# Inferring wall deposition from Co(acac)₂ leaving a via

## Data and task

Two isothermal cylindrical vias have the same diameter, $d=$ 50 nm, and depths $L=$ 500 nm and $2L=$ 1000 nm. In each etch cycle the same unknown number $G$ of Co(acac)₂ molecules forms at the closed end. The numbers leaving the mouth per cycle, made for this exercise and rounded as data are, are:

| Depth | Molecules out per cycle |
|---|---|
| 500 nm | $M_1=$ 20200 |
| 1000 nm | $M_2=$ 8800 |

Each count has an independent relative standard uncertainty $u=$ 3 %. The common diameter has an independent standard uncertainty $u_d=$ 1 nm, and the depths are taken as exact.

**Find $G$ and the deposition probability $b$ per wall collision.**

## Escape probability

Premises:

- Molecules collide with the walls alone and are re-emitted diffusely, and $L\gg d$. The Knudsen diffusivity is then $D=\bar v d/3$, with $\bar v$ the mean speed.
- $b\ll1$, so the flux onto the side wall is $n\bar v/4$, with $n$ the number density.
- Deposited molecules stay on the wall, the closed end takes up none, and the mouth is a perfect sink.

A slice of cross-section $\pi d^2/4$ and perimeter $\pi d$ loses molecules to the wall at the rate $b\bar v n/d$ per volume. Hence

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial z^2}-\frac{b\bar v}{d}\,n .$$

The via is empty before and after each cycle. Integrating over the cycle therefore removes the left side, and $N(z)=\int n\,dt$ obeys

$$N''=\kappa^2N,\qquad \kappa=\frac{\sqrt{3b}}{d}.$$

With $N(L)=0$ at the mouth, $N\propto\sinh[\kappa(L-z)]$. The escape probability is the ratio of the fluxes $-DN'$ at the mouth and at the closed end:

$$P(L)=\frac{N'(L)}{N'(0)}=\frac{1}{\cosh x},\qquad x=\frac{L}{d}\sqrt{3b}.$$

The speed $\bar v$ has cancelled.

## Inversion

The counts are $M_1=G/\cosh x$ and $M_2=G/\cosh 2x$. Their ratio $r=M_1/M_2$ is free of $G$. With $C=\cosh x$ and $\cosh2x=2C^2-1$,

$$r=2C-\frac1C\quad\Rightarrow\quad C=\frac{r+\sqrt{r^2+8}}{4},$$

where the other root is negative. Then

$$b=\frac{d^2}{3L^2}\,(\operatorname{arcosh}C)^2,\qquad G=M_1C .$$

The data give $r=$ 2.30, $C=$ 1.48 and $x=$ 0.948.

## Errors

Differentiating $\ln r=\ln\cosh2x-\ln\cosh x$ gives

$$\delta x=\frac{\delta\ln M_1-\delta\ln M_2}{q},\qquad q=2\tanh2x-\tanh x .$$

Since $b\propto d^2x^2$, to first order

$$\left(\frac{\sigma_b}{b}\right)^2=\frac{8u^2}{x^2q^2}+\frac{4u_d^2}{d^2}.$$

For $G$, the error of $M_1$ enters twice, directly and through $C$. With $g=\tanh x/q$,

$$\delta\ln G=(1+g)\,\delta\ln M_1-g\,\delta\ln M_2,\qquad \frac{\sigma_G}{G}=u\sqrt{(1+g)^2+g^2}.$$

The diameter does not enter $G$, because $x$ follows from $r$ alone.

The counts contribute 7.6 % to the relative uncertainty of $b$ and the diameter 4.0 %. Added in quadrature they give 8.6 %, with the larger share from the counts.

## Answer

- $b=$ (0.30 ± 0.03) %
- $G=$ (30.0 ± 1.6) thousand molecules per cycle

The escape probabilities are 67.4 % for the shallow via and 29.3 % for the deep one. Two counts fix two parameters, so these data leave no residual with which to test the model.

Half and twice the inferred $b$ are compared with $b$ itself in the plot of molecules out per cycle against depth, for $d=$ 50 nm and with $G$ adjusted for each curve so that it meets $M_1$. At 1000 nm the smaller probability lets too many molecules out and the larger one too few, so with $M_1$ matched it is $M_2$ that selects $b$.

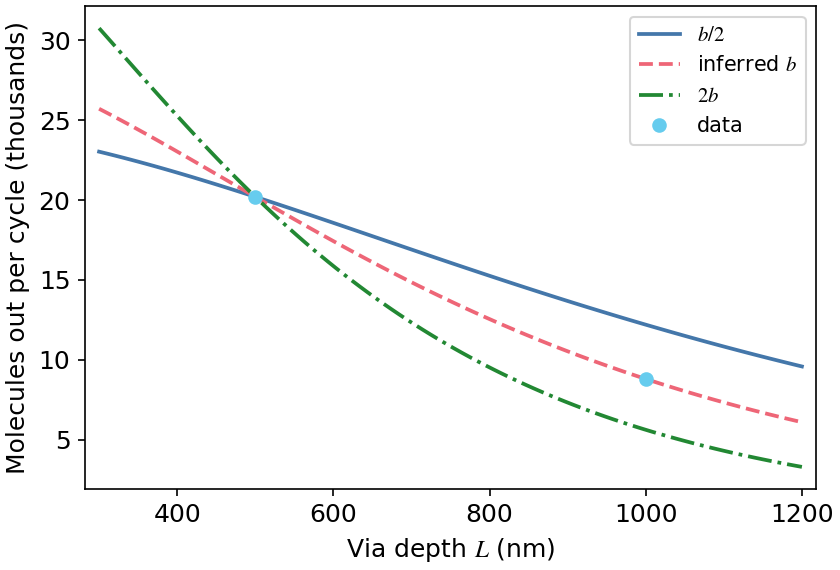

